Appendix. Equivalent isothermal coarsening under a sinusoidal thermal cycle

A.1 Premises and conventions

A population of precipitates in a solid solder joint is described by one mean radius r, with r = r₀ at time t = 0. Temperatures T are absolute, R is the molar gas constant, and angles are in radians. Three premises define the model.

(i) The cube of the radius grows at a rate fixed by the present temperature:

d(r³)/dt = K(T(t)).  (1)

At constant temperature this is the coarsening law r³ = r₀³ + Kt. Its use at varying temperature is part of the premise: the precipitate volume fraction is held constant, and K does not depend on strain, on heating rate or on earlier history.

(ii) The rate constant has the Arrhenius form

K(T) = K₀ exp[−Q/(RT)],  (2)

where the prefactor K₀ and the molar activation energy Q are positive and independent of temperature.

(iii) The temperature is uniform over the population and follows

T(t) = Tₘ + A cos ωt,  (3)

with mean Tₘ, amplitude 0 < A < Tₘ and period P = 2π/ω.

Four dimensionless groups are used:

ε = A/Tₘ,  b = Q/(RTₘ),  x = bε = QA/(RTₘ²),  η = xε = QA²/(RTₘ³).  (4)

A.2 Reduction to a mean rate

The right side of (1) does not contain r, so the equation integrates directly:

r³(t) = r₀³ + ∫₀ᵗ K(T(t′)) dt′.  (5)

The integrand has period P, and each complete cycle therefore adds the same amount ⟨K⟩P to r³, where ⟨K⟩ is the time average of K over one period. With θ = ωt, and because cos θ takes the same values on the two halves of the cycle,

⟨K⟩ = (1/π) ∫₀^π K(Tₘ + A cos θ) dθ.  (6)

The frequency has dropped out, so in this model the mean rate is the same for fast and slow cycles. After N complete cycles,

r³ = r₀³ + ⟨K⟩NP.  (7)

During a further incomplete cycle of duration τ < P, both the true increment of r³ and the estimate ⟨K⟩τ lie between 0 and ⟨K⟩P. Hence r₀³ + ⟨K⟩t differs from r³(t) at any time by less than the increment of one cycle.

Define the acceleration factor F = ⟨K⟩/K(Tₘ). From (2) and (3),

ln[K(T)/K(Tₘ)] = b − b/(1 + ε cos θ) = x cos θ/(1 + ε cos θ),  (8)

and insertion in (6) gives

F = (1/π) ∫₀^π exp[x cos θ/(1 + ε cos θ)] dθ.  (9)

No approximation beyond the three premises has entered (9).

A.3 The Bessel form

The identity 1/(1 + u) = 1 − u/(1 + u), with u = ε cos θ, splits the exponent into a part linear in the temperature excursion and a remainder:

x cos θ/(1 + ε cos θ) = x cos θ − δ(θ),

δ(θ) = η cos²θ/(1 + ε cos θ).  (10)

Suppose first that δ is dropped. The exponential series of exp(x cos θ) converges uniformly in θ and may be averaged term by term. Odd powers of cos θ average to zero, since they change sign under θ → π − θ. For even powers, write cos θ = [exp(iθ) + exp(−iθ)]/2 and expand by the binomial theorem. The constant term is the one that survives averaging, so

(1/π) ∫₀^π (cos θ)²ᵏ dθ = (2k)!/[4ᵏ(k!)²].  (11)

Multiplying by x²ᵏ/(2k)! and summing over k = 0, 1, 2, … gives

(1/π) ∫₀^π exp(x cos θ) dθ = Σₖ (x/2)²ᵏ/(k!)² = I₀(x),  (12)

the series being the definition of the modified Bessel function of the first kind of order zero. The mean rate is then

⟨K⟩ ≈ K(Tₘ) I₀[QA/(RTₘ²)].  (13)

To find the error of (13), note that cos²θ ≤ 1 and 1 + ε cos θ ≥ 1 − ε > 0, so that 0 ≤ δ ≤ η/(1 − ε). The integrand of (9) is the positive function exp(x cos θ) multiplied by exp(−δ), and this factor lies between exp[−η/(1 − ε)] and 1. Integration preserves the inequalities:

exp[−η/(1 − ε)] ≤ F/I₀(x) ≤ 1.  (14)

The Bessel form is thus an upper bound on the mean rate. Since 1 − exp(−u) ≤ u, the true rate falls short of it by a fraction no greater than η/(1 − ε). Equation (13) therefore holds under premises (i) to (iii) together with

ε = A/Tₘ ≪ 1  and  η = QA²/(RTₘ³) ≪ 1.  (15)

The argument x itself need not be small: at any fixed x, η = xε vanishes as ε → 0, and F tends to I₀(x).

A.4 Finite amplitude

The integral (9) can be evaluated without dropping δ by choosing an angle in which the reciprocal temperature is sinusoidal. Define φ by

cos θ = (cos φ − ε)/(1 − ε cos φ).  (16)

As φ runs from 0 to π, θ increases from 0 to π. From (16),

1 + ε cos θ = (1 − ε²)/(1 − ε cos φ),

sin θ = √(1 − ε²) sin φ/(1 − ε cos φ).  (17)

Differentiating (16) gives sin θ dθ = (1 − ε²) sin φ dφ/(1 − ε cos φ)², and division by the second line of (17) leaves

dθ = w(φ) dφ,  w(φ) = √(1 − ε²)/(1 − ε cos φ).  (18)

By (16) and the first line of (17), the exponent in (9) becomes y(cos φ − ε), with y = x/(1 − ε²). Therefore

F = exp(−εy) (1/π) ∫₀^π w(φ) exp(y cos φ) dφ.  (19)

To expand the weight w, put λ = ε/[1 + √(1 − ε²)], which lies between 0 and 1 and satisfies

2λ/(1 + λ²) = ε,  (1 − λ²)/(1 + λ²) = √(1 − ε²).

Substituting these in (18), and then using the real part of the geometric series in λ exp(iφ), gives

w(φ) = (1 − λ²)/(1 − 2λ cos φ + λ²) = 1 + 2 Σₙ λⁿ cos nφ,  (20)

where n = 1, 2, 3, …. This series converges uniformly and may be integrated term by term. The integral representation of the modified Bessel function of integer order,

Iₙ(y) = (1/π) ∫₀^π exp(y cos φ) cos nφ dφ,  (21)

then turns (19) into

F = exp(−εy) [I₀(y) + 2 Σₙ λⁿ Iₙ(y)].  (22)

Equation (22) holds for every 0 < ε < 1. As ε → 0 at fixed x, one has y → x and λ → 0, and (13) is recovered.

For y > 0 each Iₙ(y) is positive, because its power series has positive coefficients, and (21) shows that Iₙ(y) ≤ I₀(y). If the sum is stopped at n = M, the omitted part of the bracket is bounded by a geometric series, while the whole bracket is at least I₀(y). The relative truncation error is therefore at most

2λᴹ⁺¹/(1 − λ).  (23)

Equation (19) also shows that the second condition in (15) cannot be omitted. The weight is largest at φ = 0, where it equals √[(1 + ε)/(1 − ε)]. Since y > x, we also have exp(y cos φ) ≤ exp(y − x) exp(x cos φ). Inserting both bounds in (19), and using y − x − εy = −η/(1 + ε), yields

F/I₀(x) ≤ √[(1 + ε)/(1 − ε)] exp[−η/(1 + ε)].  (24)

When ε → 0 at fixed η, this upper bound and the lower bound in (14) both tend to exp(−η), and so does F/I₀(x). A small relative amplitude thus leaves a finite error in the rate unless η is small too.

A.5 Equivalent temperature and equivalent time

The equivalent temperature Tₑ is the constant temperature that produces the same radius in the same whole number of periods. By (7) it satisfies K(Tₑ) = ⟨K⟩. Because K increases continuously with T, there is one solution, and it lies between Tₘ − A and Tₘ + A. Taking logarithms gives b − Q/(RTₑ) = ln F, or

Tₑ = Tₘ/[1 − (ln F)/b].  (25)

The second derivative of (2) is

d²K/dT² = K [Q/(RT³)] [Q/(RT) − 2].

If Q > 2R(Tₘ + A), the rate is strictly convex over the whole cycle. Jensen's inequality then gives F > 1, and so Tₑ > Tₘ.

Replacing F by I₀(x) in (25) defines the Bessel estimate

Tₑ′ = Tₘ/[1 − (ln I₀(x))/b].  (26)

Subtracting the reciprocals of (25) and (26) gives Tₘ(1/Tₑ − 1/Tₑ′) = (1/b) ln[I₀(x)/F]. With (14) and η/b = ε², it follows that

0 ≤ Tₘ(1/Tₑ − 1/Tₑ′) ≤ ε²/(1 − ε).  (27)

This bound does not contain Q. A small relative amplitude therefore suffices for the equivalent temperature, although it does not suffice for the rate.

One cycle can also be replaced by a shorter hold at the peak temperature Tₘ + A. Setting θ = 0 in (8) gives K(Tₘ + A) = K(Tₘ) exp[x/(1 + ε)], so the hold that adds the same amount ⟨K⟩P to r³ lasts

tₕ = P F exp[−x/(1 + ε)].  (28)

A.6 Numerical illustration: Ag₃Sn in a cycled joint

Consider a model population of Ag₃Sn particles in a joint cycled sinusoidally between 0 °C and 100 °C, for N = 1000 cycles of period P = 3600 s. Then Tₘ = 323.15 K and A = 50 K. The assumed parameters are an activation energy Q = 60 kJ/mol, a rate constant at the mean temperature K(Tₘ) = 2 nm³/s and an initial radius r₀ = 200 nm. The results below are those of this model, not measured properties of a solder.

The groups in (4) are ε = 0.155, b = 22.3, x = 3.46 and η = 0.535. The Bessel form (13) gives an acceleration factor I₀(x) = 7.11. By (14) and (24), the ratio F/I₀(x) lies between 0.531 and 0.736, so at this value of η the Bessel form overestimates the rate by more than a third.

The amplitude A is varied in the figure, at fixed Tₘ = 323.15 K and Q = 60 kJ/mol, to compare the full acceleration factor (9) with the Bessel form I₀(x) and with the bounds from (14) and (24). The Bessel form follows F at small amplitude but rises increasingly above it as η grows in proportion to A². At the marked amplitude of this example, A = 50 K, and beyond it, F lies much closer to the upper bound from (24) than to the lower bound from (14).

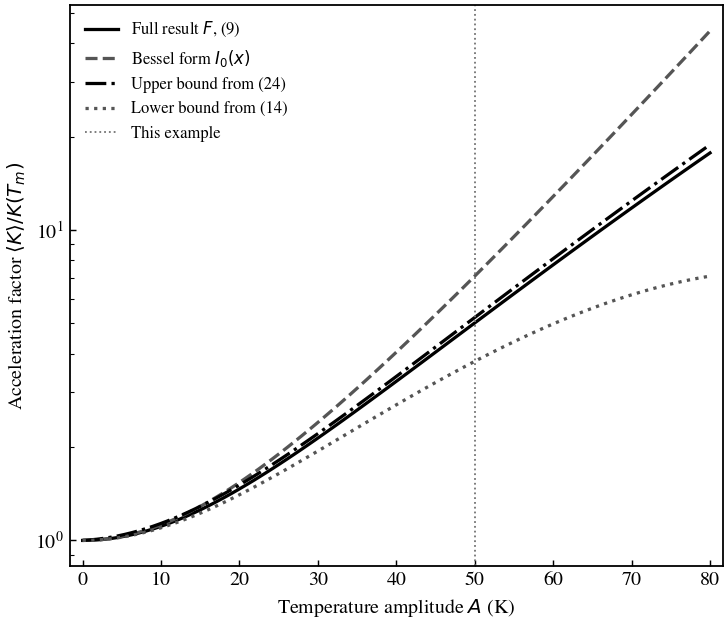

For the series (22), y = 3.54 and λ = 0.0778. Stopping at n = 3, with a relative error of at most 8.0 × 10⁻⁵ by (23), gives F = 5.02. The Bessel value exceeds this by 42 %. The mean rate is ⟨K⟩ = 10.0 nm³/s.

From (25), the equivalent temperature is Tₑ = 348.3 K, or 75.2 °C, which is 25.2 K above the mean temperature. The Bessel estimate (26) is 81.1 °C. By (28), each cycle coarsens the particles as much as a hold of 907 s at 100 °C.

After the 1000 cycles, (7) gives a mean radius of 353 nm, against 390 nm from the Bessel form and 248 nm for the same time spent at the mean temperature.